Gel point of a stepwise curing resin made of f-functional A units and g-functional B units

Premises and notation

The resin initially contains N_A units that carry f groups of kind A each, and N_B units that carry g groups of kind B each. In the laminate resin considered here, A is an epoxide group and B is a phenolic hydroxyl group. The masses of one A unit and one B unit are M_A and M_B. The integers f and g are at least 2, and at least one of them exceeds 2, so that (f−1)(g−1) ≥ 2.

The derivation rests on four premises.

(a) An A group bonds only with a B group, and each group forms at most one bond. The hydroxyl group that forms when an epoxide ring opens is taken as inert. No A group reacts with another A group, and no B group with another B group.

(b) Bonding is an addition: no mass leaves the resin, so the mass of a molecule is the sum of the masses of its units.

(c) All A groups are equally reactive and so are all B groups, whatever has happened to the other groups of the same unit. At a given stage of cure, the reacted A groups are therefore a random selection from all A groups, the reacted B groups are a random selection from all B groups, and the two selections are paired at random.

(d) There are no loops within any finite number of bonds from a starting group. The numbers N_A and N_B go to infinity at fixed composition and fixed conversion, and mean masses are evaluated in this limit.

Premises (c) and (d) are compatible. When a finite part of a molecule has been explored, it contains a finite number of groups. The chance that the next randomly paired partner lies among them is at most this finite number divided by the number of reacted groups still available. At nonzero conversion this ratio tends to zero as the system grows.

The composition is described by the ratio of groups

r = (number of A groups)/(number of B groups) = f N_A/(g N_B).   (1)

The conversion p_A is the fraction of A groups that have reacted, and p_B is the fraction of B groups that have reacted.

Step 1. The two conversions are linked

Each bond uses one A group and one B group. The number of bonds can thus be counted from either side:

p_A f N_A = p_B g N_B.

Division by g N_B and use of (1) give

p_B = r p_A.   (2)

Since neither conversion can exceed 1, p_A is confined to the range from 0 to the smaller of 1 and 1/r.

Step 2. What lies beyond a group

Choose an A group at random and look outward from it, away from its own unit. With probability 1−p_A it is unreacted and nothing is attached. With probability p_A it is bonded to a B group, which belongs to a B unit.

That B unit has g−1 further B groups. By premise (c), each of them has reacted with probability p_B, independently of the others. The independence follows from random selection: for a fixed finite set of groups, drawing without replacement from an infinitely large population gives the same joint probabilities as independent draws.

Each reacted further B group leads to a new A unit with f−1 further A groups. Each of these is in the same situation as the starting A group. The structure beyond the starting group is therefore a random tree in which B units and A units alternate.

The mean numbers of units follow by multiplication, because the number of descendants of a unit is independent of how that unit was reached:

mean number of B units in the first layer: p_A
mean number of A units in the second layer: p_A (g−1) p_B
mean number of B units in the third layer: p_A (g−1) p_B (f−1) p_A.

Going from one layer of B units to the next layer of B units multiplies the mean number by

K = (f−1)(g−1) p_A p_B.   (3)

The same factor applies from one layer of A units to the next. For k = 0, 1, 2, ... the layer 2k+1 thus holds p_A Kᵏ B units on average, and the layer 2k+2 holds p_A (g−1) p_B Kᵏ A units on average.

Step 3. Mean mass attached to a group

Let W_A be the mean mass found by looking outward from a randomly chosen A group. All masses are nonnegative, so the mean of the total equals the sum of the means of the layers, whether that sum is finite or infinite:

W_A = p_A [M_B + (g−1) p_B M_A] (1 + K + K² + ...).   (4)

For K < 1 the geometric series has the sum 1/(1−K), and

W_A = p_A [M_B + (g−1) p_B M_A]/(1−K).   (5)

For K ≥ 1 and p_A > 0 the terms of the series do not decrease to zero, so W_A is infinite.

The same argument started from a B group exchanges the roles of the two kinds of unit. The factor K is unchanged by this exchange, and for K < 1

W_B = p_B [M_A + (f−1) p_A M_B]/(1−K).   (6)

Equations (5) and (6) satisfy the balances that come from looking one unit ahead:

W_A = p_A [M_B + (g−1) W_B],
W_B = p_B [M_A + (f−1) W_A].

The first balance states that a reacted A group leads to one B unit and to whatever hangs on its g−1 other groups. The second states the same for a reacted B group.

Step 4. Weight-average mass

If n_i molecules have the mass M_i, the weight-average mass is defined as

M_w = Σ n_i M_i²/Σ n_i M_i.

The fraction of the total mass in molecules of kind i is n_i M_i/Σ n_j M_j. Hence M_w is the mean mass of the molecule that contains a randomly chosen element of mass.

This element lies in an A unit with probability

w_A = N_A M_A/(N_A M_A + N_B M_B) = r g M_A/(r g M_A + f M_B),   (7)

where the second form uses N_A/N_B = r g/f from (1). It lies in a B unit with probability w_B = 1−w_A.

If it lies in an A unit, the molecule consists of that unit and of everything attached to its f groups, with mean mass M_A + f W_A. If it lies in a B unit, the mean mass is M_B + g W_B. Therefore

M_w = w_A (M_A + f W_A) + w_B (M_B + g W_B).   (8)

The first bracket is brought over the common denominator 1−K by means of (5):

M_A + f W_A = [M_A (1−K) + f p_A M_B + f (g−1) p_A p_B M_A]/(1−K).

The terms in p_A p_B M_A have the combined coefficient

−(f−1)(g−1) + f (g−1) = g−1,

so that

M_A + f W_A = {M_A [1 + (g−1) p_A p_B] + f p_A M_B}/(1−K).   (9)

In the same way (6) gives

M_B + g W_B = {M_B [1 + (f−1) p_A p_B] + g p_B M_A}/(1−K).   (10)

Equations (7), (9) and (10) are now inserted into (8). The cross terms in M_A M_B are

r g M_A · f p_A M_B + f M_B · g p_B M_A = f g (r p_A + p_B) M_A M_B = 2 f g r p_A M_A M_B,

where the last equality uses (2). With p_A p_B = r p_A², the result for K < 1 is

M_w = S/[(r g M_A + f M_B)(1−K)],   (11)

S = r g M_A² [1 + (g−1) r p_A²] + f M_B² [1 + (f−1) r p_A²] + 2 f g r p_A M_A M_B,   (12)

K = (f−1)(g−1) r p_A².   (13)

At p_A = 0, equation (11) reduces to (r g M_A² + f M_B²)/(r g M_A + f M_B). This is the weight-average mass of the unreacted mixture, as the definition requires.

Step 5. Divergence of the weight-average mass

The quantity S is a sum of positive terms and stays finite for every finite p_A. The factor r g M_A + f M_B is positive and does not depend on conversion. The mass M_w can therefore diverge only through the factor 1−K.

By (13), K is zero at the start of the cure and grows steadily with p_A. M_w is thus finite as long as K < 1, and it grows beyond any bound when K approaches 1 from below. The condition K = 1 reads

(f−1)(g−1) r p_A² = 1.

Its positive root is the gel point

p_A,gel = 1/√[r (f−1)(g−1)].   (14)

The conversion of the B groups at the same moment follows from (2):

p_B,gel = r p_A,gel = √{r/[(f−1)(g−1)]}.   (15)

The masses M_A and M_B have dropped out of (14) and (15). They affect the value of M_w before the gel point but not the conversion at which it diverges. Insertion of (14) into (13) also gives

K = (p_A/p_A,gel)²,   (16)

so the factor 1/(1−K) in (11) depends on conversion only through its ratio to the gel conversion.

Step 6. An endless network appears at the same conversion

The divergence of a mean does not by itself show that a molecule without bound has formed. This is settled by the probability u that the tree beyond a randomly chosen A group is finite.

Count the A groups from which one can look outward. The starting group is generation 0. It produces no A groups if it is unreacted. If it has reacted, each of the g−1 further groups of the attached B unit produces f−1 new A groups with probability p_B, and none with probability 1−p_B. The generating function of the number of A groups in generation 1 is therefore

φ(s) = 1 − p_A + p_A [1 − p_B + p_B sᶠ⁻¹]ᵍ⁻¹.   (17)

The probability that generation k is empty is obtained by applying φ k times to the starting value 0. These probabilities rise with k and are bounded by 1, so they converge to a limit u with φ(u) = u. If s is any root of φ(s) = s between 0 and 1, then repeated application of the increasing function φ to 0 ≤ s never exceeds s. Hence u is the smallest such root.

One root is s = 1. The slope there is

φ′(1) = p_A (g−1) p_B (f−1) = K.   (18)

For p_A > 0, φ is a polynomial with nonnegative coefficients and degree (f−1)(g−1) ≥ 2, so it is strictly convex between 0 and 1. Two cases follow.

If K ≤ 1, the curve lies above its tangent at s = 1. For 0 ≤ s < 1 this means φ(s) > 1 − K(1−s) ≥ s. There is no root below 1, u = 1, and every tree is finite with probability 1.

If K > 1, then φ(s) < s just below s = 1, while φ(0) ≥ 0. By continuity there is a root below 1, so u < 1. A randomly chosen A unit then belongs to an endless structure with the nonzero probability 1 − uᶠ.

The conversion (14) thus marks both the divergence of M_w and the threshold above which an endless network exists.

Step 7. Compositions that can gel

The gel point can be reached only if both conversions in (14) and (15) are at most 1. The condition p_A,gel ≤ 1 gives r ≥ 1/[(f−1)(g−1)]. The condition p_B,gel ≤ 1 gives r ≤ (f−1)(g−1). Together,

1/[(f−1)(g−1)] ≤ r ≤ (f−1)(g−1).   (19)

At either end of this range, the gel point coincides with complete conversion of the groups in the minority. Inside the range it comes before complete conversion of these groups. Outside the range M_w remains finite up to the end of the reaction.

The conversion of the minority groups at the gel point is smallest for r = 1. For r ≤ 1 the A groups are in the minority or balanced, and (14) decreases as r rises to 1. For r ≥ 1 the B groups are in the minority or balanced, and (15) increases as r rises from 1. An excess of either component therefore requires a larger conversion of the other component's groups before the resin gels.

Step 8. Tetrafunctional epoxy with difunctional phenol

For f = 4 and g = 2, (f−1)(g−1) = 3. The gel point becomes

p_A,gel = 1/√(3r),   p_B,gel = √(r/3),   (20)

and the range (19) becomes 1/3 ≤ r ≤ 3.

Step 7 is illustrated by the two gel conversions (20), plotted against r over this range for f = 4 and g = 2. At each r the higher curve belongs to the groups in the minority. Their conversion at the gel point is lowest at r = 1, where the curves cross, and rises to complete conversion at either end of the range.

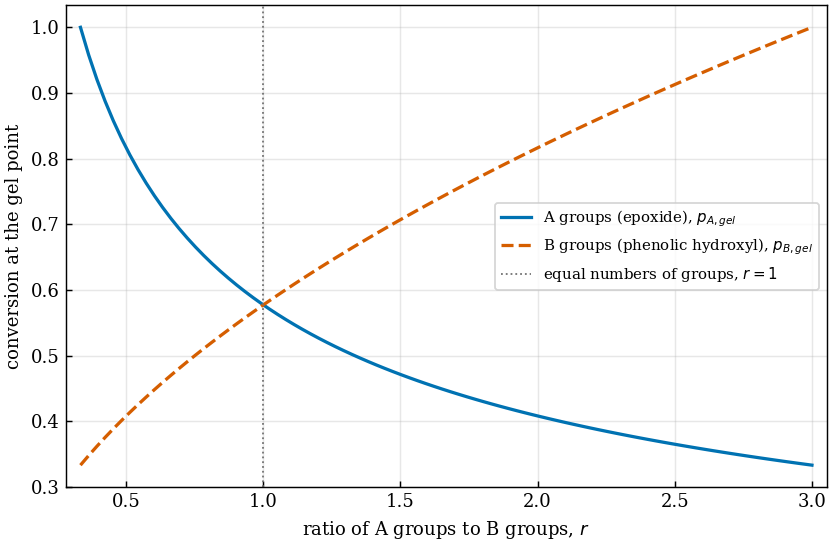

The network beyond the gel point can be written in closed form. With α = p_A p_B = r p_A², equation (17) reduces to φ(s) = 1 − α + α s³. The condition φ(s) = s then factorises:

(s−1)[α (s² + s + 1) − 1] = 0.

For 1/3 < α ≤ 1, the root of the square bracket between 0 and 1 is

u = [√(4/α − 3) − 1]/2.   (21)

It equals 1 at α = 1/3, which is the condition K = 1, and it falls as α rises. The fraction of epoxy units that belong to the network is 1 − u⁴, which grows continuously from zero at the gel point.

Numerical illustration

Consider a model laminate resin of a tetrafunctional epoxy and a difunctional phenol, with an epoxide excess of r = 1.25. By (1), it contains f/(r g) = 1.60 phenol units per epoxy unit. The assumed masses are M_A = 400 amu for an epoxy unit and M_B = 200 amu for a phenol unit.

Equation (20) gives the gel point

p_A,gel = 1/√(3 × 1.25) = 0.516,
p_B,gel = 1.25 × 0.516 = 0.645.

The model resin gels when 51.6 % of the epoxide groups and 64.5 % of the phenolic hydroxyl groups have reacted. An epoxy unit then has f p_A,gel = 2.07 bonds on average.

The approach to this point follows from (11). Before the reaction, M_w is 311 amu. At 0.9 of the gel conversion, p_A = 0.465, and (16) gives K = 0.810. The weight-average mass has then risen to 4510 amu, which is 14.5 times its initial value. At p_A = 0.516 it diverges.